## Problem

A Rydberg electron of H₂ is modelled as moving in the Coulomb field of an infinitely heavy H₂⁺ core of charge $Z=1$, with the molecular axis fixed along $z$. In atomic units the unperturbed states are $R_{nl}Y_{lm}$, with

$$R_{nl}=\frac{2Z^{3/2}}{n^2}\sqrt{\frac{(n-l-1)!}{(n+l)!}}\;\rho^l e^{-\rho/2}L^{2l+1}_{n-l-1}(\rho),\qquad \rho=\frac{2Zr}{n}.$$

The perturbation of the model is a pure quadrupole field, smoothed inside a radius $a$:

$$V=-Q\,f(r)\,P_2(\cos\theta),\qquad f=\begin{cases}r^{-3},& r\ge a,\\ r^2/a^5,& r<a.\end{cases}$$

For $m=0$ and $n\ge3$, find the matrix of $V$ in the pair $ns$, $nd$ and the separation $\Delta=E_{ns}-E_{nd}$. Energies mean the terms linear in $Q$, with $a\to0$ taken after integration. Evaluate them for $n=$ 10 and an assumed quadrupole moment $Q=$ 1.5 atomic units.

The elements factorise as

$$V_{ll'}=-Q\,A_{ll'}J_{ll'},\qquad J_{ll'}=\int_0^\infty R_{nl}R_{nl'}\,f\,r^2\,dr .$$

The angular factor $A_{ll'}=\langle l0|P_2|l'0\rangle$ vanishes unless $l'=l$ or $l\pm2$, and

$$A_{ll}=\frac{l(l+1)}{(2l-1)(2l+3)},\qquad A_{02}=\frac1{\sqrt5}.$$

## A wrong attempt

**This attempt is wrong, and so is its value of $\Delta$.**

Put $f=r^{-3}$ everywhere. The Pasternack–Sternheimer rule removes the coupling of $l$ and $l+2$:

$$\langle nl|r^{-3}|n,l+2\rangle=0. \tag{W1}$$

The Pasternack inversion turns $\langle r^{-3}\rangle$ into the normalisation integral, so for every $l$

$$\langle r^{-3}\rangle=\left(\frac2n\right)^3\frac{(2l-1)!}{(2l+2)!}\langle r^0\rangle=\frac{2}{n^3\,l(l+1)(2l+1)}. \tag{W2}$$

On multiplying by $-QA_{ll}$, the factor $l(l+1)$ cancels:

$$V_{ll}=-\frac{2Q}{n^3(2l-1)(2l+1)(2l+3)}. \tag{W3}$$

Inserting $l=0$ and $l=2$ gives

$$V_{00}=\frac{2Q}{3n^3},\qquad V_{22}=-\frac{2Q}{105\,n^3},\qquad \Delta_{\rm wrong}=\frac{24Q}{35\,n^3}. \tag{W4}$$

## The symptom

Line (W4) gives a spherical state a first-order quadrupole shift. The density of an $s$ state is the same in every direction, so its shift is the same whether the core axis lies along $x$, $y$ or $z$. The three perturbations add up to zero, because

$$P_2(x/r)+P_2(y/r)+P_2(z/r)=\frac{3(x^2+y^2+z^2)}{2r^2}-\frac32=0 .$$

Three equal finite shifts with sum zero are each zero. Hence $V_{00}=0$ for every $a>0$, which contradicts (W4).

## The faulty line

The fault is the phrase “for every $l$” in (W2). The inversion concerns $\langle r^{-q-2}\rangle$, whose integrand behaves as $r^{2l-q}$ at the origin. For integer $q$ the integral converges when $q\le2l$ and diverges otherwise. Line (W2) uses $q=1$, which is beyond this range for $l=0$. There it contains $(-1)!$, and since $R_{n0}(0)^2=4/n^3$,

$$J_{00}=\frac{4}{n^3}\ln\frac1a+O(1)\qquad(a\to0).$$

The cancellation in (W3) thus assigns a value to $0\times\infty$.

To trace that value, treat $l$ as a small positive real number and keep the leading forms $A_{ll}\simeq-l/3$ and $R_{nl}^2\simeq4r^{2l}/n^3$. Their contribution to the shift from $a<r<1$ is

$$\frac{4Ql}{3n^3}\int_a^1r^{2l-1}\,dr=\frac{2Q}{3n^3}\left(1-a^{2l}\right).$$

Taking $a\to0$ first reproduces the false $V_{00}$. The $s$ state has $l=0$ before the limit is taken, and then the expression vanishes for every $a$.

The order of the limits $a\to0$ and $l\to0$ decides the result, as the plot of $\frac{2Q}{3n^3}(1-a^{2l})$ against $l$ on a logarithmic axis shows for three radii $a$, with $n=$ 10 and $Q=$ 1.5 atomic units. At fixed $l>0$, a smaller $a$ raises the contribution towards the false $V_{00}$ of 219.5 cm⁻¹. At fixed $a$, however small, it falls to zero as $l\to0$.

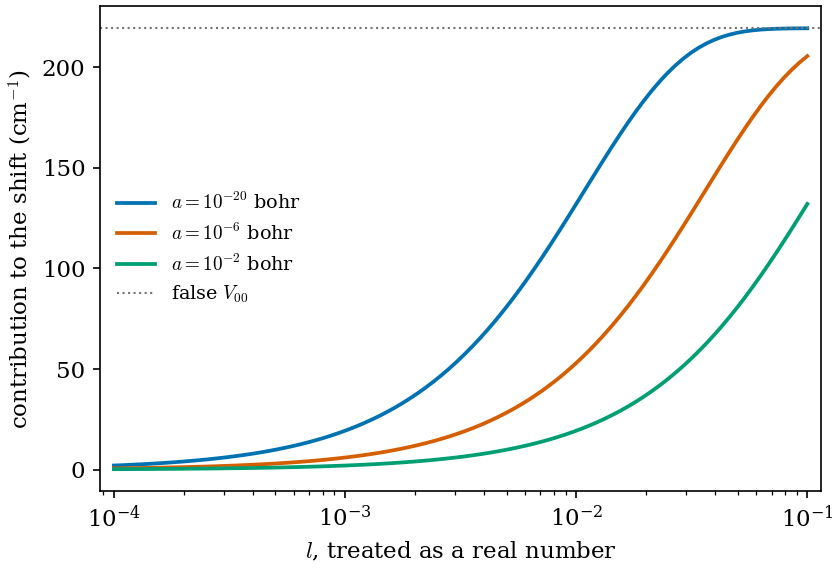

## The mended derivation

Steps 1 to 3 hold for any $Z>0$.

**1. The paired powers.** With $K=-\rho\,\partial_\rho^2+l(l+1)/\rho$, define

$$T_1=K-\frac\rho4,\qquad T_2=-i\rho\,\partial_\rho,\qquad T_3=K+\frac\rho4 .$$

These obey the so(2,1) relations $[T_1,T_2]=-iT_3$, $[T_2,T_3]=iT_1$ and $[T_3,T_1]=iT_2$. The radial equation is $T_3u=nu$ for $u=\rho R_{nl}$. On $X=\rho^k$ the Casimir operator acts as

$$[T_3,[T_3,X]]-[T_1,[T_1,X]]-[T_2,[T_2,X]]=k(k+1)X,$$

where the first two terms together give $kX$ and the last gives $k^2X$. The eigenvalue is unchanged by $k\to-k-1$, so $\rho^q$ and $\rho^{-q-1}$ are tensor components of the same rank. In the measure $d\rho/\rho$, the diagonal element of $\rho^k$ in the state $u$ is proportional to $M_k=\langle\rho^{k-1}\rangle$. The moments to compare are therefore $M_q$ and $N_q=M_{-q-1}$.

**2. The inversion and its range.** Kramers' relation holds for $k>-2l-1$, where its integrations by parts leave no term at the origin:

$$(k+1)M_{k+1}-2n(2k+1)M_k+k\left[(2l+1)^2-k^2\right]M_{k-1}=0. \tag{1}$$

Setting $k=-q-1$ gives, for $0\le q\le2l-1$,

$$(q+1)(2l-q)(2l+q+2)N_{q+1}-2n(2q+1)N_q+qN_{q-1}=0. \tag{2}$$

The numbers $c_q=(2l-q)!/(2l+q+1)!$ satisfy

$$c_{q+1}=\frac{c_q}{(2l-q)(2l+q+2)},\qquad c_{q-1}=\left[(2l+1)^2-q^2\right]c_q .$$

Substituting $N_q=c_qM_q$ therefore turns (2) into $c_q$ times (1) at $k=q$.

One starting value suffices, because the last term of (2) drops out at $q=0$. The virial theorem gives $\langle r^{-1}\rangle=Z/n^2$. The Hellmann–Feynman theorem, applied to $l$ at a fixed number of radial nodes, gives $\langle r^{-2}\rangle=2Z^2/[n^3(2l+1)]$. Together they yield $N_0=c_0M_0$, and induction proves

$$\boxed{\langle r^{-q-2}\rangle=\left(\frac{2Z}{n}\right)^{2q+1}\frac{(2l-q)!}{(2l+q+1)!}\,\langle r^{q-1}\rangle,\qquad 0\le q\le2l.} \tag{3}$$

The induction stops at $q=2l$: the next step would need (1) at the excluded value $k=-2l-1$, where the coefficient of $N_{2l+1}$ vanishes.

**3. The selection rule.** Let $l'=l+d\le n-1$ with $d\ge1$. Both states have the same $n$ and hence the same variable $\rho$, so

$$\langle nl|r^{-s}|nl'\rangle\propto\int_0^\infty\rho^{2l+1}e^{-\rho}L^{2l+1}_{n-l-1}(\rho)\left[\rho^{\,d+1-s}L^{2l'+1}_{n-l'-1}(\rho)\right]d\rho .$$

For integer $s\le d+1$ the bracket is a polynomial of degree $n-l-s$. For $s\ge2$ this degree is below $n-l-1$, and the orthogonality of the Laguerre polynomials gives

$$\boxed{\langle nl|r^{-s}|nl'\rangle=0,\qquad s=2,\dots,|l-l'|+1.} \tag{4}$$

The case $d=2$, $s=3$ confirms (W1), including $l=0$.

**4. The matrix.** Return to $Z=1$. For $l+l'\ge1$,

$$J_{ll'}=\langle nl|r^{-3}|nl'\rangle+\int_0^aR_{nl}R_{nl'}\left(\frac{r^4}{a^5}-\frac1r\right)dr,$$

and the last integral is $O(a^{l+l'})$. By (4), $J_{02}$ tends to zero as $a^2$. By (3), with $q=1\le4$, $J_{22}$ tends to $1/(15n^3)$. The integral $J_{00}$ must be kept at finite $a$, where it is multiplied by $A_{00}=0$. Numerical integration for $n=$ 10 shows the three behaviours:

| $a$ (bohr) | $n^3J_{00}$ | $n^3J_{02}$ | $n^3J_{22}$ |
|---|---|---|---|
| 1 | 0.233 | −0.0208 | 0.06630 |
| 0.1 | 5.27 | −4.29 × 10⁻⁴ | 0.06667 |
| 0.01 | 13.9 | −4.61 × 10⁻⁶ | 0.06667 |

Rule (4) also removes the coupling of $nd$ to $ng$ and of every other pair $l$, $l+2$ in the shell. The limiting matrix is thus diagonal, and its diagonal elements are the first-order energies. With $A_{22}=2/7$, in the basis $(ns,nd)$,

$$\boxed{V\to-\frac{2Q}{105\,n^3}\begin{pmatrix}0&0\\0&1\end{pmatrix},\qquad \Delta=\frac{2Q}{105\,n^3}.}$$

## Size of the error

For the model with $n=$ 10 and the assumed $Q$, the energies as wavenumbers are:

| Quantity | Wrong attempt (cm⁻¹) | Mended result (cm⁻¹) |
|---|---|---|
| $V_{00}$ | 219.5 | 0 |
| $V_{02}$ | 0 | 0 |
| $V_{22}$ | −6.27 | −6.27 |
| $\Delta$ | 225.7 | 6.27 |

The attempt overstates the separation by $2Q/(3n^3)$, here 219.5 cm⁻¹, all of it from the false shift of the $ns$ level. For every $n\ge3$ and $Q\ne0$,

$$\frac{\Delta_{\rm wrong}}{\Delta}=\frac{24/35}{2/105}=36 .$$

For pairs $l$, $l+2$ with $l\ge1$, the value $q=1$ lies within the range of (3) for both states, and (W3) gives both first-order shifts correctly.